# How can Vanderbilt projectors scatter correctly without norm conservation?

## Question

For a Hermitian pseudopotential without an overlap operator, the norm inside the core radius fixes the energy slope of the logarithmic derivative. Ultrasoft and projector augmented-wave (PAW) partial waves give up that norm. How can the logarithmic derivative and its slope still equal the all-electron ones? I would like a case I can solve by hand, say an oxygen 2p channel with $r_c$ = 1.5 bohr.

## Answer

With an overlap operator $S$ the slope is fixed by $\langle\tilde u|S|\tilde u\rangle$, and $S$ is built to restore the missing norm. I first derive this in general and then solve a two-projector model in closed form.

### The general statement

Use Hartree atomic units and real, nonrelativistic radial functions $u=rR$, regular at the origin. Primes mean $d/dr$, and brackets are integrals from $0$ to $r_c$. With $T=-\tfrac12\,d^2/dr^2+l(l+1)/2r^2$, integration by parts gives

$$\langle f|Tg\rangle-\langle Tf|g\rangle=\tfrac12\,(f'g-fg')_{r_c}\equiv W[f,g].\tag{1}$$

Let $H=T+V$ be the all-electron Hamiltonian and $H_0=T+V_{\rm loc}$, with real local potentials that agree beyond $r_c$. Take solutions $Hu_i=\varepsilon_iu_i$ at distinct reference energies, with $u_i(r_c)\ne0$. Choose pseudo waves $\tilde u_i$ that join them at $r_c$ with equal value and radial derivative and equal them outside. Define

$$N_{ij}=\langle u_i|u_j\rangle,\qquad \tilde N_{ij}=\langle\tilde u_i|\tilde u_j\rangle,\qquad q=N-\tilde N,$$

$$\chi_j=(\varepsilon_j-H_0)\tilde u_j,\qquad B_{ij}=\langle\tilde u_i|\chi_j\rangle .$$

For invertible $B$, the projectors $\beta_i=\sum_j(B^{-1})_{ji}\chi_j$ vanish beyond $r_c$ and obey $\langle\beta_i|\tilde u_j\rangle=\delta_{ij}$. Vanderbilt's operators are

$$\tilde H=H_0+\sum_{ij}|\beta_i\rangle D_{ij}\langle\beta_j|,\qquad S=1+\sum_{ij}|\beta_i\rangle q_{ij}\langle\beta_j|,\qquad D_{ij}=B_{ij}+\varepsilon_jq_{ij}.$$

Inserting the definitions gives the PAW form $D_{ij}=\langle u_i|Hu_j\rangle-\langle\tilde u_i|H_0\tilde u_j\rangle$.

**$D$ is Hermitian.** Equation (1) and the matching at $r_c$ give

$$(\varepsilon_j-\varepsilon_i)N_{ij}=W[u_i,u_j]=W[\tilde u_i,\tilde u_j].\tag{2}$$

Hence $B_{ij}-B_{ji}=(\varepsilon_j-\varepsilon_i)\tilde N_{ij}-W[\tilde u_i,\tilde u_j]=(\varepsilon_i-\varepsilon_j)q_{ij}$. The term $\varepsilon_jq_{ij}$ cancels this asymmetry, so $D_{ij}=D_{ji}$.

**The pseudo waves are solutions.** Since $\sum_i\beta_iB_{ij}=\chi_j$,

$$(\tilde H-\varepsilon_jS)\tilde u_j=-\chi_j+\sum_i\beta_i\,(D_{ij}-\varepsilon_jq_{ij})=0.$$

**The slopes agree.** Let $\tilde u_\varepsilon$ be a regular solution of $(\tilde H-\varepsilon S)\tilde u_\varepsilon=0$, and let $\tilde L(\varepsilon)=\tilde u_\varepsilon'/\tilde u_\varepsilon$ at $r_c$. Define $L(\varepsilon)$ likewise for $H$, and write $L_i=L(\varepsilon_i)$. The two equations coincide beyond $r_c$, so equal logarithmic derivatives mean equal outer waves up to a factor. Because $D$ and $q$ are symmetric, the projector terms add nothing to (1), and

$$(\varepsilon-\varepsilon_i)\langle\tilde u_i|S|\tilde u_\varepsilon\rangle=\tfrac12\,\tilde u_i(r_c)\,\tilde u_\varepsilon(r_c)\,[L_i-\tilde L(\varepsilon)].$$

Suppose $\tilde u_\varepsilon$ can be scaled to tend to $\tilde u_i$ as $\varepsilon\to\varepsilon_i$. Then $\tilde L(\varepsilon_i)=L_i$. Since $\langle\tilde u_i|S|\tilde u_j\rangle=\tilde N_{ij}+q_{ij}=N_{ij}$, this limit and the same one for $H$ give

$$-\tfrac12u_i(r_c)^2\,\frac{d\tilde L}{d\varepsilon}\bigg|_{\varepsilon_i}=\langle\tilde u_i|S|\tilde u_i\rangle=N_{ii}=-\tfrac12u_i(r_c)^2\,\frac{dL}{d\varepsilon}\bigg|_{\varepsilon_i}.\tag{3}$$

No step required $q=0$.

### A model with two projectors

Two reference energies are the fewest for which the symmetry of $D$ is a condition. Model the oxygen p channel ($l=1$) by $V=-Z/r$ with an assumed effective charge $Z$ = 3, and take $r_c$ = 1.5 bohr. All numbers below belong to this model and are in atomic units.

Use the 2p and 3p levels, $\varepsilon_1=-Z^2/8$ and $\varepsilon_2=-Z^2/18$, as references. With $x=r/r_c$ and the scaling $u_i(r_c)=1$,

$$u_1=x^2e^{-Z(r-r_c)/2},\qquad u_2=x^2\,\frac{6-Zr}{6-Zr_c}\,e^{-Z(r-r_c)/3},$$

$$L_1=\frac2{r_c}-\frac Z2,\qquad L_2=\frac2{r_c}-\frac Z3-\frac Z{6-Zr_c}.$$

Equation (2) gives $N_{12}=(L_1-L_2)/[2(\varepsilon_2-\varepsilon_1)]$. With the lower incomplete gamma function $\gamma$, $t=Zr_c$ and $s=2t/3$, the norms are

$$N_{11}=\frac{r_ce^t\,\gamma(5,t)}{t^5},\qquad N_{22}=\frac{r_ce^s\,[\gamma(5,s)-\gamma(6,s)/2+\gamma(7,s)/16]}{s^5(1-s/4)^2}.$$

Inside the sphere take the constant $V_{\rm loc}=V_0=-Z/r_c$. Two coefficients meet the two matching conditions:

$$\tilde u_i=a_ix^2+b_ix^4,\qquad b_i=\tfrac12r_cL_i-1,\qquad a_i=1-b_i.$$

| $i$ | $\varepsilon_i$ | $L_i$ | $a_i$ | $b_i$ |
|---|---|---|---|---|
| 1 | -1.125 | -0.1667 | 2.125 | -1.125 |
| 2 | -0.500 | -1.6667 | 3.250 | -2.250 |

Because $Tx^2=0$ and $Tx^4=-5x^2/r_c^2$, the operator $H_0$ maps the plane $P={\rm span}\{x^2,x^4\}$ into itself. With $\kappa_j=\varepsilon_j-V_0$,

$$\chi_j=\left(\kappa_ja_j+\frac{5b_j}{r_c^2}\right)x^2+\kappa_jb_jx^4\qquad(r<r_c),$$

$$\tilde N_{ij}=r_c\left(\frac{a_ia_j}5+\frac{a_ib_j+b_ia_j}7+\frac{b_ib_j}9\right),\qquad B_{ij}=\kappa_j\tilde N_{ij}+\frac{b_j}{r_c}\left(a_i+\frac{5b_i}7\right).$$

The $\chi_j$ have a finite step at $r_c$, which leaves the solutions and their first derivatives continuous. The matrices are:

| $ij$ | 11 | 12 | 21 | 22 |
|---|---|---|---|---|
| $N$ | 0.8217 | 1.2000 | 1.2000 | 1.7983 |
| $\tilde N$ | 0.5411 | 0.6857 | 0.6857 | 0.8786 |
| $q$ | 0.2806 | 0.5143 | 0.5143 | 0.9197 |
| $B$ | -0.5176 | -0.9536 | -0.6321 | -1.1464 |
| $D$ | -0.8333 | -1.2107 | -1.2107 | -1.6063 |

The pseudo 2p wave lacks 34.2 % of the norm inside the sphere. The matrix $B$ is asymmetric, while $D$ is symmetric.

Since $\det B$ = −0.00936 is nonzero, the $\beta_i$ exist and span $P$, as do the $\tilde u_i$. Thus $S$ is the identity on the orthogonal complement of $P$, and within $P$ its matrix is the Gram matrix $N$ of two independent functions. So $S$ is positive definite.

### Solving the model away from the references

For $\varepsilon>V_0$ put $k=\sqrt{2(\varepsilon-V_0)}$. The regular solution of $(H_0-\varepsilon)J=0$ is $J=r\,j_1(kr)$, where $j_n$ is a spherical Bessel function. Remove its component in $P$:

$$J_\perp=J-\sum_{ij}\tilde u_i\,(\tilde N^{-1})_{ij}\,m_j,\qquad m_j=\langle\tilde u_j|J\rangle=\frac{r_c\,j_2(kr_c)}k-\frac{2b_j\,j_3(kr_c)}{k^2}.$$

Try $\tilde u_\varepsilon=J_\perp+\sum_jc_j\tilde u_j$. The projectors annihilate $J_\perp$, so

$$(\tilde H-\varepsilon S)\tilde u_\varepsilon=(H_0-\varepsilon)J_\perp+\sum_jc_j(\varepsilon_j-\varepsilon)S\tilde u_j .$$

Both terms lie in $P$, so the equation is solved when its brackets with $\tilde u_1$ and $\tilde u_2$ vanish. By (1), and because $J_\perp$ is orthogonal to $P$, these two conditions read

$$\sum_jN_{ij}(\varepsilon-\varepsilon_j)\,c_j=w_i,\qquad w_i=\tfrac12\,(L_iJ_\perp-J_\perp')_{r_c}.$$

With $y=N^{-1}w$ we have $c_j=y_j/(\varepsilon-\varepsilon_j)$, and therefore

$$\tilde L(\varepsilon)=\frac{J_\perp'(r_c)+\sum_jy_jL_j/(\varepsilon-\varepsilon_j)}{J_\perp(r_c)+\sum_jy_j/(\varepsilon-\varepsilon_j)}.\tag{4}$$

The residues $y_1(\varepsilon_1)$ = −0.311 and $y_2(\varepsilon_2)$ = 0.651 are nonzero. The pole term therefore dominates at each reference energy, which verifies the premise of (3) and gives $\tilde L(\varepsilon_i)=L_i$.

Now expand (4) in $\delta=\varepsilon-\varepsilon_1$, using the formula for $N_{12}$ and $w_1=N_{11}y_1+N_{12}y_2$:

$$\tilde L-L_1=\frac{-2w_1+2N_{12}y_2}{y_1}\,\delta+O(\delta^2)=-2N_{11}\,\delta+O(\delta^2).$$

Exchanging the labels gives the slope $-2N_{22}$ at $\varepsilon_2$. This is (3), recovered from the explicit solution: the all-electron norm sets the slope.

### Comparison with the all-electron scattering

For $\varepsilon<0$ and $\lambda=\sqrt{-2\varepsilon}$, the regular Coulomb solution is

$$u_\varepsilon=r^2e^{-\lambda r}\,{}_1F_1(2-Z/\lambda;\,4;\,2\lambda r),$$

and $L=u_\varepsilon'/u_\varepsilon$ at $r_c$. Central differences of this $L$ and of (4), with an energy step of 0.0001, give the slopes:

| Reference | $dL/d\varepsilon$ | $d\tilde L/d\varepsilon$ | $-2N_{ii}$ |
|---|---|---|---|
| 2p | -1.6434 | -1.6434 | -1.6434 |
| 3p | -3.5965 | -3.5965 | -3.5965 |

The difference $\tilde L-L$ thus vanishes at least quadratically at each reference energy. It does not vanish identically:

| $\varepsilon$ | $L$ | $\tilde L$ | $\tilde L-L$ |
|---|---|---|---|
| −1.5 | 0.36087 | 0.36106 | 1.9 × 10⁻⁴ |
| −0.8 | -0.80083 | -0.80080 | 3.2 × 10⁻⁵ |
| −0.25 | -2.81371 | -2.81321 | 5.0 × 10⁻⁴ |

Finally, keep the same $\tilde u_1$ but set $S=1$ and use the Hermitian one-projector operator $H_0+|\chi_1\rangle\langle\chi_1|/B_{11}$. It still has $\tilde u_1$ as a solution at $\varepsilon_1$, so it reproduces $L_1$. The argument leading to (3) now gives the slope $-2\tilde N_{11}$ = -1.0821, which is 65.8 % of the all-electron slope. The missing part, $-2q_{11}$ = -0.5613, is what the overlap operator supplies.

How well does each operator scatter away from the reference energies? The plot shows the logarithmic derivatives against $\varepsilon$ for $Z$ = 3 and $r_c$ = 1.5 bohr, with the 2p and 3p references marked as points. The two-projector result (4) cannot be told from the all-electron curve on this scale, while the one-projector curve with $S=1$ crosses it at $\varepsilon_1$ = -1.125 hartree with too shallow a slope and departs from it on both sides.

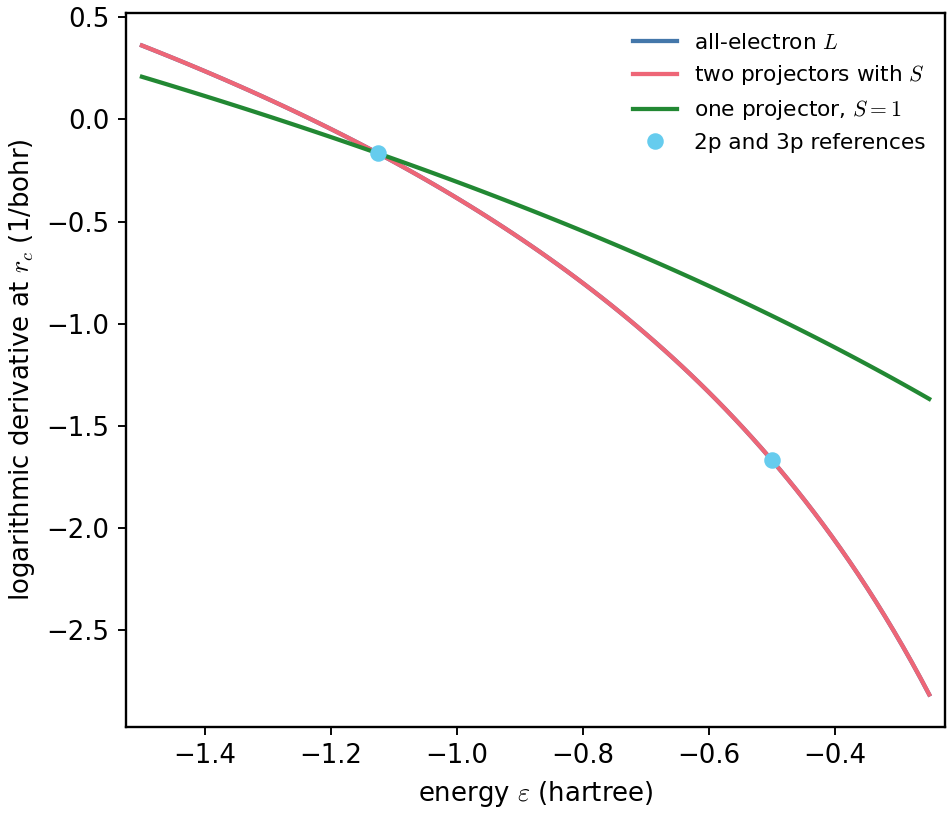

